# Reading a hidden composition from two relaxation records

A uniform mixture of CO₂ (species 1) and H₂ (species 2) has known total number density $n=n_1+n_2$. Its CO₂ fraction $x=n_1/n$ and the strength $C$ of the force between unlike molecules are unknown. Two decay records will reveal both.

**The model.** The mixture is a model system with these premises:

- Unlike molecules act as point particles with the repulsive potential $V(r)=C/r^4$, $C>0$.
- Collisions are classical, binary and elastic. Rotation and vibration exchange no energy with translation.
- Velocities of colliding partners are uncorrelated before the collision, and no external force acts.

Write $M=m_1+m_2$, $m_r=m_1m_2/M$, and $\mathbf g=\mathbf v_1-\mathbf v_2$. Species $s$ has drift $\mathbf u_s=\langle\mathbf v_s\rangle$ and translational temperature $T_s$, defined by $\tfrac32kT_s=\tfrac12m_s\langle|\mathbf v_s-\mathbf u_s|^2\rangle$. The velocity distributions may have any shape for which these averages are finite.

## The data

The following values are made for this exercise and rounded as data are. The masses are 44.01 amu for CO₂ and 2.016 amu for H₂. The density is $n=$ 2.4 × 10²² m⁻³, with a relative standard error of 2%.

Record A starts with equal drifts and unequal temperatures. Record B starts with unequal drifts in the same mixture. The drift difference $w$ is taken along its fixed direction.

| Reading | Time in A (ns) | $T_1-T_2$ (K) | Time in B (ns) | $w=u_1-u_2$ (m/s) |
|---|---|---|---|---|
| 0 | 0 | 121 | 0 | 198 |
| 1 | 200 | 90 | 50 | 155 |
| 2 | 400 | 69 | 100 | 117 |
| 3 | 600 | 51 | 150 | 91 |
| 4 | 800 | 39 | 200 | 68 |

Each reading has an independent relative standard error $\epsilon=$ 2%. Errors in the times and masses are set to zero.

## Step 1: How does the cross section depend on speed?

The momentum-transfer cross section is

$$Q_1(g)=2\pi\int_0^\infty(1-\cos\chi)\,b\,db,$$

where $b$ is the impact parameter and $\chi$ the deflection angle.

**Pause and predict.** If $g$ doubles, what happens to $gQ_1$?

Measure $b$ in the length set by the potential and the collision energy:

$$b=\beta\left(\frac{4C}{m_rg^2}\right)^{1/4}.$$

With $v=b/r$, conservation of energy and angular momentum gives

$$\chi=\pi-2\int_0^{v_0}\frac{dv}{\sqrt{1-v^2-v^4/(2\beta^4)}},$$

where $v_0$ is the positive zero of the radicand. Neither $g$ nor $C$ remains: $\chi$ depends on $\beta$ alone. Since $b\,db=\sqrt{4C/(m_rg^2)}\,\beta\,d\beta$,

$$K\equiv gQ_1=4\pi A_1\sqrt{\frac{C}{m_r}},\qquad A_1=\int_0^\infty(1-\cos\chi)\,\beta\,d\beta .$$

So $gQ_1$ does not change when $g$ doubles.

To find $A_1$, put $v=v_0\sin\theta$ and $p=\tfrac12\left(\sqrt{1+2/\beta^4}-1\right)$. The zero condition gives $v_0^2/(2\beta^4)=p$, and the radicand becomes $v_0^2\cos^2\theta\,[1+p(1+\sin^2\theta)]$. Hence

$$\chi=\pi-2\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+p(1+\sin^2\theta)}}
=\pi-\frac{2}{\sqrt{1+2p}}\,\mathcal K\!\left(\frac{p}{1+2p}\right),$$

with the convention $\mathcal K(m)=\int_0^{\pi/2}(1-m\sin^2\theta)^{-1/2}d\theta$. The second form follows on replacing $\theta$ by $\pi/2-\theta$.

Finally set $\beta^2=\sqrt2\tan t$. Then $1+2p=1/\sin t$ and $\beta\,d\beta=dt/(\sqrt2\cos^2t)$, so

$$A_1=\sqrt2\int_0^{\pi/2}\frac{\cos^2\!\left[\sqrt{\sin t}\;\mathcal K\!\left(\frac{1-\sin t}{2}\right)\right]}{\cos^2t}\,dt .$$

Numerical integration gives $A_1=$ 0.422.

## Step 2: What does one collision exchange?

Let $\mathbf V=(m_1\mathbf v_1+m_2\mathbf v_2)/M$ be the centre-of-mass velocity. Then $\mathbf v_1=\mathbf V+(m_2/M)\mathbf g$. An elastic collision turns $\mathbf g$ into $\mathbf g'$ of equal length and leaves $\mathbf V$ unchanged. Molecule 1 therefore gains

$$\Delta\mathbf p_1=m_r(\mathbf g'-\mathbf g),\qquad \Delta E_1=m_r\mathbf V\cdot(\mathbf g'-\mathbf g).$$

Averaging over the azimuth of the collision plane replaces $\mathbf g'$ by $\mathbf g\cos\chi$. Weighting with the collision rate $n_1n_2\,g\,2\pi b\,db$ and integrating over $b$ gives the gains of species 1 per volume and time:

$$\dot{\mathbf P}_1=-n_1n_2m_r\langle gQ_1\,\mathbf g\rangle,\qquad
\dot E_1=-n_1n_2m_r\langle gQ_1\,\mathbf V\cdot\mathbf g\rangle .$$

**Pause and predict.** Which details of the velocity distributions survive in $\dot{\mathbf P}_1$?

Because $gQ_1=K$ is constant, it leaves the average:

$$\boxed{\dot{\mathbf P}_1=-n_1n_2m_rK(\mathbf u_1-\mathbf u_2)}$$

The drifts are the surviving details. Temperatures and distribution shapes drop out.

For the energy, take equal drifts and work in the frame where both vanish. The absence of correlations gives $\langle\mathbf v_1\cdot\mathbf v_2\rangle=0$, so

$$\langle\mathbf V\cdot\mathbf g\rangle=\frac{m_1\langle v_1^2\rangle-m_2\langle v_2^2\rangle}{M}=\frac{3k(T_1-T_2)}{M}.$$

Therefore

$$\boxed{\frac32n_1k\frac{dT_1}{dt}=-3n_1n_2K\frac{m_1m_2}{M^2}\,k(T_1-T_2)}$$

The momentum law keeps equal drifts equal, so this equation holds throughout record A. Elastic collisions between like molecules conserve the momentum and energy of their species and add no term.

## Step 3: Which record contains the composition?

Species 2 receives the opposite momentum and energy. Subtracting the two equations for each quantity gives exponential decays with rates

$$\gamma_u=nK\,\frac{xm_1+(1-x)m_2}{M},\qquad
\gamma_T=2nK\,\frac{m_1m_2}{M^2}.$$

**Pause and predict.** Which rate would you use first?

The temperature rate does not contain $x$, so it yields $K$ directly:

$$K=\frac{\gamma_TM^2}{2nm_1m_2}.$$

Inserting this in $\gamma_u$ yields the composition:

$$x=\frac{2m_r\gamma_u/\gamma_T-m_2}{m_1-m_2}.$$

The condition $0\le x\le1$ confines the rate ratio:

$$\frac{M}{2m_1}\le\frac{\gamma_u}{\gamma_T}\le\frac{M}{2m_2}.$$

For these masses the limits are 0.523 and 11.4. A ratio outside them, by more than its error, would contradict the model.

## Step 4: Extract the rates

Let $y_0,\dots,y_4$ be the readings of one record and $\tau$ their spacing. Equal relative errors become, to first order, equal errors in $\ln y_i$. An unweighted least-squares line through the logarithms, with free intercept, has the decay rate

$$\gamma=\frac{2\ln(y_0/y_4)+\ln(y_1/y_3)}{10\,\tau}.$$

**Pause and calculate.** Apply the formula to both columns before reading on.

The results are

- $\gamma_T=$ 1.42 × 10⁶ s⁻¹ from record A;
- $\gamma_u=$ 5.34 × 10⁶ s⁻¹ from record B.

Their ratio is 3.77, inside the permitted interval. The largest distance of a logarithmic reading from its fitted line is 0.013, smaller than $\epsilon=$ 2%.

The plot below shows both records on a common time axis, each divided by its first reading, with the fitted exponentials; the line for record B is continued beyond its last reading at 200 ns. On the logarithmic scale the readings of each record lie close to a straight line, and the steeper line of record B shows that the drift difference decays faster than the temperature difference.

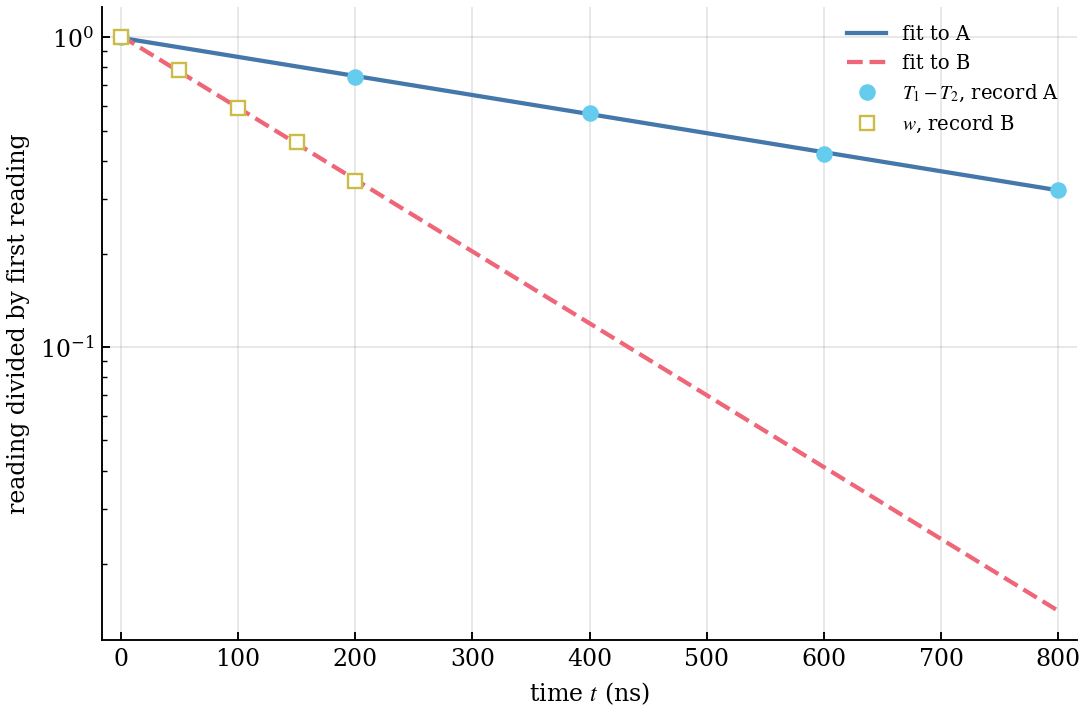

## Step 5: Reveal the parameters

The temperature record gives

$K=$ 7.04 × 10⁻¹⁶ m³/s.

Both records together give

$x=$ 0.298.

Inverting the expression for $K$ gives the potential strength:

$$C=m_r\left(\frac{K}{4\pi A_1}\right)^2,$$

with the value $C=$ 3.53 eV Å⁴. These are parameters of the model mixture, inferred from the constructed readings.

## Step 6: Carry the errors through

**Pause and predict.** If the assigned density is too high, which of $K$, $x$ and $C$ is shifted?

Start with the fitted rates. A small relative error $\delta_i$ in reading $y_i$ changes $\gamma\tau$ by

$$\delta(\gamma\tau)=\frac{2\delta_0+\delta_1-\delta_3-2\delta_4}{10}.$$

The errors are independent, so the variance is $\epsilon^2(4+1+1+4)/100=\epsilon^2/10$. The relative standard error of either rate is thus

$$r=\frac{\epsilon}{\sqrt{10}\,\gamma\tau}.$$

This gives $r_T=$ 2.2% and $r_u=$ 2.4%.

Let $r_n$ be the relative error of the density. Since $K\propto\gamma_T/n$ and $C\propto K^2$,

$$r_K=\sqrt{r_T^2+r_n^2},\qquad r_C=2r_K .$$

The density cancels from $x$. Differentiating the formula for $x$ gives

$$\delta x=\left(x+\frac{m_2}{m_1-m_2}\right)\left(\frac{\delta\gamma_u}{\gamma_u}-\frac{\delta\gamma_T}{\gamma_T}\right),$$

and, because the two records are independent,

$$\sigma_x=\left(x+\frac{m_2}{m_1-m_2}\right)\sqrt{r_u^2+r_T^2}.$$

A density set too high therefore lowers $K$ and $C$ but leaves $x$ unchanged.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $K$ (m³/s) | 7.04 × 10⁻¹⁶ | 2.1 × 10⁻¹⁷ |
| $x$ | 0.298 | 0.011 |
| $C$ (eV Å⁴) | 3.53 | 0.21 |

**One last prediction.** Are the errors of $K$ and $x$ independent?

They share $\gamma_T$, which enters $K$ in the numerator and $x$ in a denominator. An upward error in $\gamma_T$ raises $K$ and lowers $x$. Their correlation coefficient is

$$\rho_{Kx}=-\frac{r_T^2}{\sqrt{(r_T^2+r_n^2)(r_u^2+r_T^2)}},$$

which equals −0.51 here. For a quantity $f(K,x)$ computed from both parameters, the first-order variance is

$$\sigma_f^2=\left(\frac{\partial f}{\partial K}\right)^2\sigma_K^2+\left(\frac{\partial f}{\partial x}\right)^2\sigma_x^2+2\rho_{Kx}\frac{\partial f}{\partial K}\frac{\partial f}{\partial x}\,\sigma_K\sigma_x,$$

where $\sigma_K=r_KK$.